Coverage-weighted activation energy and pressure order of hydride growth

Growth of germanium from germane on Ge(100) couples two thermally activated processes: the molecule needs vacant sites to adsorb, and hydrogen must leave to vacate them. The steady state fixes how their two activation energies combine in the temperature dependence of the growth rate, and the same weights fix the order of the rate in pressure.

1. Premises and conventions

The surface has N sites per unit area, one per surface Ge atom. The hydrogen coverage θ is the number of adsorbed H atoms divided by the number of sites, with 0 < θ < 1. The surface temperature is T, k is the Boltzmann constant, and β = 1/(kT). The flux F is the number of germane molecules striking unit area in unit time. The growth rate R is the number of Ge atoms incorporated per unit area and time.

(a) The rate-limiting step of adsorption is activated and needs n vacant sites. Sites are occupied independently of one another, so n given sites are all vacant with probability (1 − θ)ⁿ. Hence

R = F s₀ exp(−βEs) (1 − θ)ⁿ.  (1)

Here s₀ is a constant prefactor and Es is the activation energy of adsorption.

(b) Every adsorbed molecule adds one Ge atom to the crystal and passes its m = 4 hydrogen atoms to surface sites. Partly decomposed species GeHₓ react on so quickly that their coverage is set to zero. No Ge atom desorbs, no hydrogen is buried, and N stays constant as the crystal grows.

(c) Hydrogen leaves as H₂, at a rate of first order in θ. The number of H atoms lost per unit area and time is N k_d θ, with

k_d = ν exp(−βEd).  (2)

The number of H₂ molecules leaving is half of this. The prefactor ν and the energies Es and Ed depend on neither temperature nor coverage.

(d) Flux and temperature are held constant until the coverage is steady.

The apparent activation energy at fixed flux and the order in flux are defined as

E_app = −(∂ ln R/∂β) at constant F,  x = (∂ ln R/∂ ln F) at constant T.  (3)

2. The steady coverage depends on one ratio

Hydrogen arrives at the rate mR and leaves at the rate N k_d θ. The coverage therefore obeys

N dθ/dt = m F s₀ exp(−βEs) (1 − θ)ⁿ − N k_d θ.  (4)

Division by N k_d gives

(1/k_d) dθ/dt = λ(1 − θ)ⁿ − θ,  (5)

with the dimensionless ratio

λ = [m F s₀/(Nν)] exp[β(Ed − Es)].  (6)

This λ is the rate at which hydrogen would arrive on an empty surface, divided by the rate at which it would leave a full one.

For n > 0 the right-hand side of (5) falls strictly as θ rises. It equals λ > 0 at θ = 0 and −1 at θ = 1, so it vanishes at one coverage between these limits. Below that coverage dθ/dt is positive, and above it dθ/dt is negative. The steady state is thus unique and stable, and it satisfies

λ = θ/(1 − θ)ⁿ.  (7)

Flux and temperature enter the steady coverage through λ alone.

In the steady state mR = N k_d θ, which gives a second expression for the growth rate:

R = (N/m) ν exp(−βEd) θ(λ).  (8)

Equations (1) and (8) are equal in the steady state. The second is the more convenient one to differentiate, because all its dependence on flux sits in θ(λ).

3. The order in flux

The logarithm of (7) is

ln λ = ln θ − n ln(1 − θ).

Since dθ = θ d ln θ, differentiation with respect to ln θ gives

d ln λ/d ln θ = 1 + nθ/(1 − θ) = [1 + (n − 1)θ]/(1 − θ).  (9)

At constant temperature (6) gives d ln λ = d ln F, and (8) gives d ln R = d ln θ. The order is therefore the reciprocal of (9):

x = (1 − θ)/[1 + (n − 1)θ].  (10)

At constant gas temperature and composition, F is proportional to the germane pressure p. Then d ln F = d ln p, and x is also the order in pressure.

The denominator in (10) equals (1 − θ) + nθ, a sum of two positive terms. Hence 0 < x < 1, and

1 − x = nθ/[1 + (n − 1)θ].  (11)

4. The apparent activation energy

The logarithm of (8) is

ln R = ln(Nν/m) − βEd + ln θ(λ).

At constant flux, (6) gives ∂ ln λ/∂β = Ed − Es. The chain rule, with d ln θ/d ln λ = x, then yields

E_app = Ed − x(Ed − Es) = x Es + (1 − x) Ed.  (12)

Insertion of (10) and (11) gives the coverage-weighted form:

E_app = [nθ Ed + (1 − θ) Es]/[1 + (n − 1)θ].  (13)

The weights are positive and add up to one, so E_app lies between Es and Ed when these differ. The order in flux is itself the weight of the adsorption energy.

Equation (1) provides a check by a separate route. From (12), ∂ ln θ/∂β = x(Ed − Es), so ∂θ/∂β = θx(Ed − Es). Differentiation of (1) then gives

E_app = Es + [n/(1 − θ)] ∂θ/∂β = Es + [nθ/(1 − θ)] x(Ed − Es).

By (10) and (11), nθx/(1 − θ) = 1 − x. The result is again x Es + (1 − x) Ed.

5. Limits and the crossover

As θ → 0, x → 1 and E_app → Es. Adsorption then controls the rate, which is proportional to flux. As θ → 1, x → 0 and E_app → Ed. Hydrogen loss then controls the rate, and (8) tends to R = N k_d/m, which does not contain the flux.

For n = 1 the weights reduce to the fractions of vacant and occupied sites:

E_app = θ Ed + (1 − θ) Es.

For n > 1 and 0 < θ < 1, the denominator 1 + (n − 1)θ is smaller than n. The weight of Ed in (11) is then larger than θ. Each added H atom reduces the probability of finding n vacant sites together by a larger factor than it reduces the fraction of single vacant sites.

The two energies have equal weight when x = 1/2. Equation (10) then requires 1 − θ = nθ, so

θ_h = 1/(n + 1),  λ_h = (n + 1)ⁿ⁻¹/nⁿ.  (14)

The second expression follows from insertion of θ_h into (7). Let Ed > Es. Setting λ = λ_h in (6) and solving for temperature gives

T_h = (Ed − Es)/{k ln[λ_h Nν/(m F s₀)]},  (15)

provided that the argument of the logarithm exceeds one. A larger flux reduces this argument and raises T_h. At higher pressure, the crossover from control by hydrogen loss to control by adsorption therefore lies at a higher temperature.

6. Curvature of the Arrhenius plot

The derivative of (10) with respect to coverage is

dx/dθ = {−[1 + (n − 1)θ] − (n − 1)(1 − θ)}/[1 + (n − 1)θ]² = −n/[1 + (n − 1)θ]².

At constant flux, ∂θ/∂β = θx(Ed − Es). With (12), these two derivatives give

∂E_app/∂β = −(Ed − Es)(dx/dθ)(∂θ/∂β) = nθ(1 − θ)(Ed − Es)²/[1 + (n − 1)θ]³.  (16)

This is positive whenever Ed ≠ Es. A plot of ln R against 1/T is therefore concave downwards, whichever energy is the larger, and E_app decreases on heating.

An energy taken from two temperatures T_a < T_b is a mean of the local values. With β_a > β_b,

E_ab = ln[R(T_b)/R(T_a)]/(β_a − β_b) = [1/(β_a − β_b)] ∫ E_app dβ,  (17)

where the integral runs from β_b to β_a. This follows from integration of the definition (3). For Ed ≠ Es, E_ab lies strictly between the local energies at the two ends and is neither Es nor Ed.

7. Recovery of the two energies

Equation (12) contains neither n nor θ explicitly. Under the premises, a plot of E_app against x is a straight line that reaches Ed at x = 0 and Es at x = 1. Two states with different orders x₁ and x₂ and apparent energies E₁ and E₂ give

Ed = (x₁E₂ − x₂E₁)/(x₁ − x₂),  Es = Ed + (E₁ − E₂)/(x₁ − x₂).  (18)

The first relation follows because the terms in Ed − Es cancel in x₁E₂ − x₂E₁. The second adds the slope of the line to its intercept. If n is known, the order also gives the coverage, since (10) solved for θ reads

θ = (1 − x)/[1 + (n − 1)x].  (19)

8. Fixed pressure instead of fixed flux

Kinetic theory gives the flux from an ideal gas at rest, with molecular mass M and gas temperature T_g, as

F = p/√(2πM k T_g).  (20)

If T_g is held constant while the surface temperature changes, fixed pressure means fixed flux and (13) applies unchanged.

If the gas instead has the temperature of the surface, then F is proportional to p β^(1/2), and ∂ ln F/∂β = 1/(2β) = kT/2 at constant pressure. The rate responds to this change of flux with the order x. The apparent energy at fixed pressure is then

E_app,p = E_app − x kT/2.  (21)

9. Numerical illustration: germane on Ge(100) between 550 and 750 K

The germane pressure is 0.1 Pa, the gas temperature is held at 300 K, and the molecular mass is 76.66 amu. Equation (20) gives F = 1.74 × 10¹⁷ cm⁻² s⁻¹.

The kinetic parameters are assumed values of a model surface: N = 6 × 10¹⁴ cm⁻², s₀ = 0.1, Es = 0.2 eV, Ed = 1.6 eV and ν = 10¹³ s⁻¹. Adsorption is assumed to need n = 2 vacant sites. The results below are therefore those of the model.

For n = 2, write u = 1 − θ. Equation (7) becomes λu² + u − 1 = 0, whose positive root is u = 2/[1 + √(1 + 4λ)]. Hence

θ = 1 − 2/[1 + √(1 + 4λ)],  x = (1 − θ)/(1 + θ) = 1/√(1 + 4λ).  (22)

The ratio λ follows from (6), the apparent energy from (13), and the growth rate in atomic layers per second from R/N = k_d θ/4.

T (K) | λ | θ | x | E_app (eV) | R/N (s⁻¹)
550 | 78.0 | 0.893 | 0.0565 | 1.52 | 0.00487
650 | 0.829 | 0.350 | 0.481 | 0.926 | 0.344
750 | 0.0296 | 0.0280 | 0.946 | 0.276 | 1.24

On heating, the coverage falls, the order rises and the apparent energy moves from the side of Ed towards Es. For n = 2, equation (14) gives θ_h = 1/3 and λ_h = 3/4, and (15) places the crossover at T_h = 653 K.

The growth rates at 550 and 750 K alone give, by (17), an energy of 0.984 eV. This is the mean of E_app over that interval of 1/T.

Which process limits the growth rate at each temperature? The plot shows R/N for n = 2 at a germane pressure of 0.1 Pa and a gas temperature of 300 K, with the model parameters above, beside the limits F s₀ exp(−βEs)/N for an empty surface and k_d/4 for a full one. The rate follows the steep hydrogen-loss limit on the cold side and bends towards the shallow adsorption limit on the hot side, and near T_h it lies clearly below both.

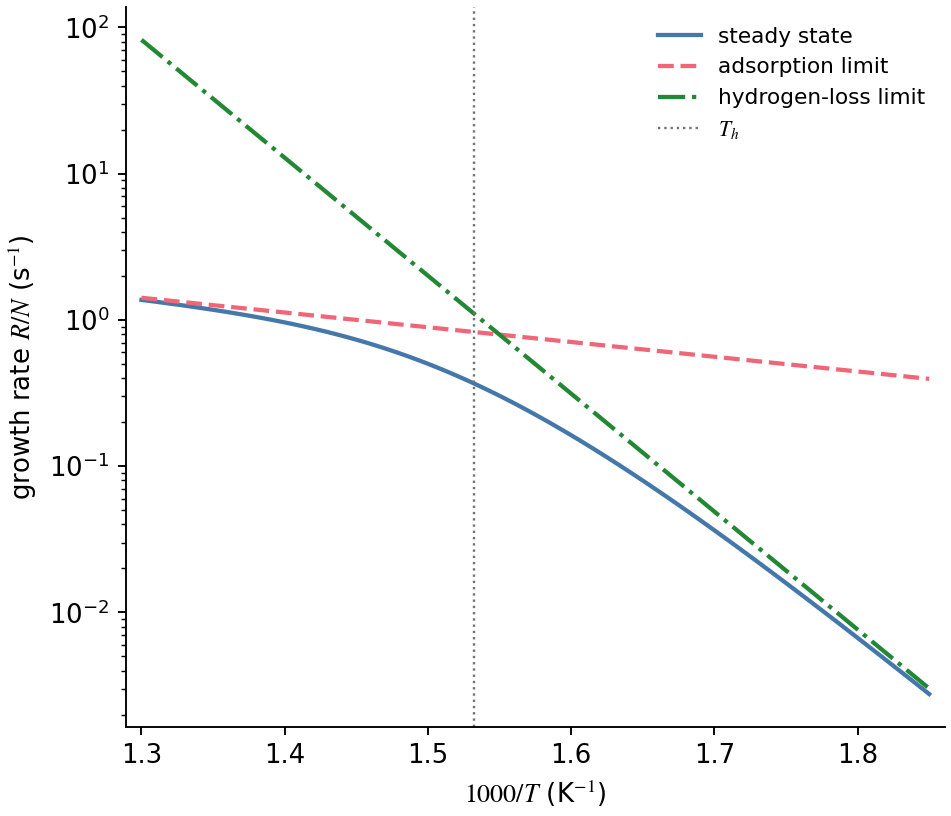

The order also predicts the response to pressure. At 650 K, doubling the germane pressure doubles λ and multiplies the growth rate by 1.34. The local order alone would give a factor 2ˣ = 1.40. The actual factor is smaller because the coverage rises with pressure and lowers the order during the change.